Let $e_i$ be electrical outputs of a transistor and $p_j$ its process parameters, with means $\bar p_j$, deviations $x_j=p_j-\bar p_j$ and finite variances $v_j=\sigma_{p_j}^2$. Sensitivities $J_{ij}=\partial e_i/\partial p_j$ are taken at the means, and $m_i=\sigma_{e_i}^2$. Instrument noise is taken as absent.

\subsection*{Note 1, on ``small variations''}

\textbf{Problem 1.} Derive the variance of one output for independent parameters. Then find the first correction when the output depends nonlinearly on one Gaussian parameter.

\textbf{Solution.} To first order, $e-e(\bar p)=\sum_j J_j x_j$. Hence
\begin{equation}
\sigma_e^2=\sum_{j,k}J_jJ_k\,\mathrm{Cov}(x_j,x_k)=\sum_j J_j^2 v_j ,
\label{forward}
\end{equation}
because independence removes every term with $j\neq k$. The step uses zero covariances and finite variances; it does not use a Gaussian shape.

For the correction, let $x$ be Gaussian with mean zero and variance $v$, and let $f$ be a polynomial,
\begin{equation}
f(x)=gx+\tfrac12hx^2+\tfrac16kx^3+\dots
\end{equation}
The covariance of $x^a$ and $x^b$ vanishes for odd $a+b$ and is proportional to $v^{(a+b)/2}$ for even $a+b$. Terms in $v^2$ therefore need $a+b=4$. The pair $(2,2)$ gives $\tfrac14h^2\cdot 2v^2$, and the pairs $(1,3)$ and $(3,1)$ together give $2\cdot\tfrac16gk\cdot3v^2$. So
\begin{equation}
\mathrm{Var}f=g^2v+\left(\tfrac12h^2+gk\right)v^2+O(v^3).
\label{correction}
\end{equation}
A quadratic expansion of $f$ would miss the term $gk\,v^2$, which has the same order in $v$ as $\tfrac12h^2v^2$. ``Small'' thus means $|\tfrac12h^2+gk|\,v\ll g^2$, with the higher orders small as well. At a point where $g=0$ and $h\neq0$, the linear law gives zero while the true variance starts with $\tfrac12h^2v^2$.

\subsection*{Note 2, on ``unique''}

\textbf{Problem 2.} Stack equation \eqref{forward} for several outputs into $m=Sv$ with $S_{ij}=J_{ij}^2$. When does $m$ fix the process variances?

\textbf{Solution.} Suppose the data are consistent, $m=Sv$, and every true $v_j$ is positive. If $S$ has full column rank and $v'$ also fits, then $S(v'-v)=0$ forces $v'=v$.

If the rank is lower, some $u\neq0$ satisfies $Su=0$. Then $v+tu$ fits for every $t$, and all its entries stay positive as long as
\begin{equation}
|t|<\min_{u_j\neq0}\frac{v_j}{|u_j|}.
\end{equation}
A whole segment of admissible variances gives the same data. For positive variances, uniqueness is therefore equivalent to full column rank.

The word ``positive'' carries weight. Take $S=(1\;\;1)$ and $m=0$. The rank is 1 with two columns, yet $v=(0,0)$ is the one nonnegative solution. Full column rank is sufficient in every case; it is necessary when all true variances are positive.

Outputs with different units may share a stack: dividing a row and its $m_i$ by the same positive quantity leaves the solutions unchanged.

\subsection*{Note 3, on ``squared''}

\textbf{Problem 3.} Can the rank of $J$ replace the rank of $S$?

\textbf{Solution.} No, in neither direction. The matrix
\begin{equation}
J=\begin{pmatrix}1&1\\1&-1\end{pmatrix},\qquad
S=\begin{pmatrix}1&1\\1&1\end{pmatrix}
\end{equation}
has $\det J=-2$ but $\det S=0$: squaring erases the sign that told the outputs apart. Conversely,
\begin{equation}
J=\begin{pmatrix}1&0&1\\0&1&1\\1&1&2\end{pmatrix},\qquad
S=\begin{pmatrix}1&0&1\\0&1&1\\1&1&4\end{pmatrix}
\end{equation}
has $\det J=0$ but $\det S=2$. Individual deviations cannot be recovered from these three outputs, while the three variances can.

A lost sign can be recovered from a covariance measured on the same devices, since
\begin{equation}
\mathrm{Cov}(e_i,e_k)=\sum_jJ_{ij}J_{kj}v_j .
\end{equation}
In the first example this adds the equation $\mathrm{Cov}(e_1,e_2)=v_1-v_2$. Together with $m_1=v_1+v_2$ it fixes both variances.

\subsection*{Note 4, on ``geometries''}

\textbf{Problem 4.} A FinFET gate has length $L$. Write its work function as $q\varphi$, with $\varphi$ in volts. How do rows from different gate lengths share the same unknowns?

\textbf{Solution.} A stack needs common unknowns, so each variance needs a law for its dependence on geometry. Model the gate as $N$ patches of equal area with independent work functions of equal variance $s^2$, and let the threshold voltage respond to their mean. The variance of the mean is $N s^2/N^2=s^2/N$. At fixed nominal gate perimeter, $N\propto L$, so
\begin{equation}
\sigma_\varphi^2(L)=\frac{L_0}{L}\,v_\varphi ,
\end{equation}
where $v_\varphi$ belongs to a reference length $L_0$. Let the fin width $w$ be uniform under each gate, with a variance $v_w$ that does not depend on $L$.

For a threshold voltage with $\partial V_T/\partial\varphi=1$ and $\partial V_T/\partial w=g_i$, the row is $(g_i^2,\;L_0/L_i)$. This is a row of squared sensitivities to $w$ and to the rescaled parameter $\varphi\sqrt{L/L_0}$, whose variance is $v_\varphi$ at every length. Two rows have the determinant
\begin{equation}
\det\begin{pmatrix}g_1^2&L_0/L_1\\g_2^2&L_0/L_2\end{pmatrix}
=\frac{L_0\left(g_1^2L_1-g_2^2L_2\right)}{L_1L_2}.
\label{blind}
\end{equation}
Equal sensitivities at two different lengths separate the variances if $g_1\neq0$. Unequal sensitivities fail to do so when $g_1^2L_1=g_2^2L_2$.

\subsection*{Note 5, on ``biases''}

\textbf{Problem 5.} Use the model threshold voltage of an n-channel FinFET,
\begin{equation}
V_T=V_c+\varphi-(\psi+V_D)\,e^{-u},\qquad u=\frac{L}{\kappa w},
\label{model}
\end{equation}
with constants $V_c$, $\psi>0$, $\kappa>0$ and drain voltage $V_D\geq0$. Do two drain voltages at one gate length suffice? How large is the correction of Note 1?

\textbf{Solution.} Since $\partial u/\partial w=-u/w$, the derivatives with respect to $w$ are
\begin{align}
g&=-(\psi+V_D)\,e^{-u}\,\frac{u}{w},\label{g}\\
h&=-(\psi+V_D)\,e^{-u}\,\frac{u^2-2u}{w^2},\\
k&=-(\psi+V_D)\,e^{-u}\,\frac{u^3-6u^2+6u}{w^3}.
\end{align}
At $L=L_0$ the determinant in \eqref{blind} is $g_1^2-g_2^2$. By \eqref{g}, $g^2$ grows strictly with $V_D$, so two different drain voltages give full column rank. The inversion is
\begin{equation}
v_w=\frac{m_2-m_1}{g_2^2-g_1^2},\qquad
v_\varphi=\frac{g_2^2m_1-g_1^2m_2}{g_2^2-g_1^2}.
\end{equation}
The work-function part is common to both readings and cancels in $m_2-m_1$.

In \eqref{model} the parameter $\varphi$ enters additively and linearly, so the nonlinearity concerns $w$ alone. Dividing the $v^2$ term of \eqref{correction} by $g^2v_w$ gives the relative correction to the fin-width part,
\begin{equation}
\delta=\frac{v_w}{w^2}\left(\tfrac32u^2-8u+8\right).
\label{delta}
\end{equation}
The drain voltage has dropped out.

\subsection*{Note 6, on ``measured''}

\textbf{Problem 6.} Three separate groups of 400 FinFETs each give the made-up standard deviations $s_i$ of $V_T$ in the table. The model parameters are assumed: $w=$ 7 nm, $\kappa=$ 0.8 and $\psi=$ 0.6 V. Find the fin-width and work-function variances and their standard errors for Gaussian parameters.

\begin{center}
\begin{tabular}{cccccc}
Group & $L$ (nm) & $V_D$ (V) & $s_i$ (mV) & $-g_i$ (mV/nm) & $L_0/L$\\
\hline
1 & 16 & 0.05 & 14.5 & 15.2 & 1\\
2 & 16 & 0.75 & 19.5 & 31.6 & 1\\
3 & 32 & 0.75 & 8.6 & 3.64 & 0.50
\end{tabular}
\end{center}

\textbf{Solution.} Three readings for two unknowns need not be consistent, so a fit replaces the inversion. For $n$ independent Gaussian values, the sample variance $s_i^2$ has variance $2m_i^2/(n-1)$. Dividing row $i$ by $m_i$ therefore gives all rows the same scatter. Define
\begin{equation}
a_i=\frac{g_i^2}{m_i},\qquad b_i=\frac{L_0}{L_i\,m_i},\qquad y_i=\frac{s_i^2}{m_i},
\end{equation}
and minimise $\sum_i(a_iv_w+b_iv_\varphi-y_i)^2$. The unknown $m_i$ in the weights are estimated by the readings $s_i^2$, which makes every $y_i=1$. Setting both derivatives to zero gives
\begin{align}
v_w&=\frac{\sum b^2\sum a-\sum ab\sum b}{D},\\
v_\varphi&=\frac{\sum a^2\sum b-\sum ab\sum a}{D},\\
D&=\sum a^2\sum b^2-\Big(\sum ab\Big)^2 .
\end{align}
By the Cauchy--Schwarz inequality, $D>0$ exactly when the two columns are not proportional. This is the rank condition again.

Let $A$ have the rows $(a_i,b_i)$. With the weights held fixed, the estimate is $(A^{T}A)^{-1}A^{T}y$, and the $y_i$ are independent with variance $2/(n-1)$. The covariance matrix of the estimate is then $\frac{2}{n-1}(A^{T}A)^{-1}$. Its first diagonal element is
\begin{equation}
\mathrm{Var}(v_w)=\frac{2}{n-1}\,\frac{1}{(1-r^2)\sum a^2},\qquad
r=\frac{\sum ab}{\sqrt{\sum a^2\sum b^2}} ,
\end{equation}
and $\mathrm{Var}(v_\varphi)$ follows by exchanging $a$ and $b$. Rank answers yes or no; $r$ gives the price. Here $r=$ 0.539, which raises both standard errors by the factor $1/\sqrt{1-r^2}=$ 1.19 over the case $r=0$.

The results are $v_w=$ 0.241 nm$^2$ with standard error 0.0294 nm$^2$, and $v_\varphi=$ 145 mV$^2$ with standard error 9.69 mV$^2$. Both estimates are positive, so the constraint $v\geq0$ does not alter the fit. The standard deviations are
\begin{center}
$\sigma_w=$ 0.491 nm,\qquad $\sigma_\varphi=$ 12.0 mV at $L_0=$ 16 nm.
\end{center}
In energy units the second is a work-function spread of 12.0 meV.

The work-function variance $v_\varphi$ that reproduces each group's reading exactly is plotted against the fin-width variance $v_w$, with $w=$ 7 nm, $\kappa=$ 0.8 and $\psi=$ 0.6 V held fixed. Each reading alone allows a whole line of pairs, but the three lines have different slopes and nearly meet. The fitted pair, where the two marked values cross, lies inside the small triangle they enclose.

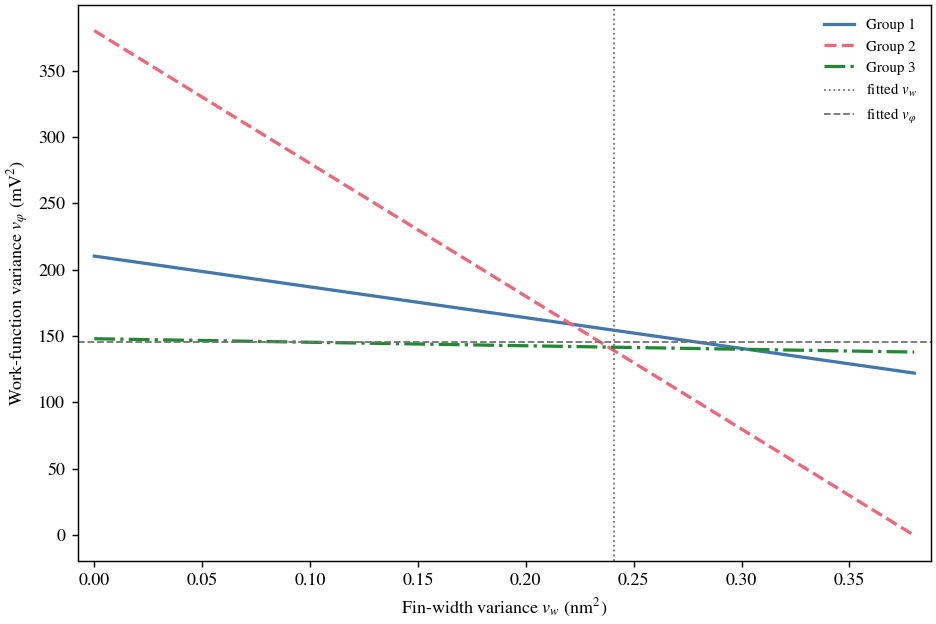

Two checks close the calculation. The ratios of fitted to measured variance are 0.956, 1.02 and 1.02. Each differs from 1 by less than the relative scatter of one reading, $\sqrt{2/(n-1)}=$ 0.0708.

Equation \eqref{delta} gives $\delta=$ −0.0129 for the short gate and 0.0554 for the long one. As a share of the whole fitted variance, the correction is at most 0.0080 in magnitude over the three groups, which is below the scatter of one reading. Within the model, the linear law therefore suffices for these data, and the three groups assign separate variances to fin width and work function.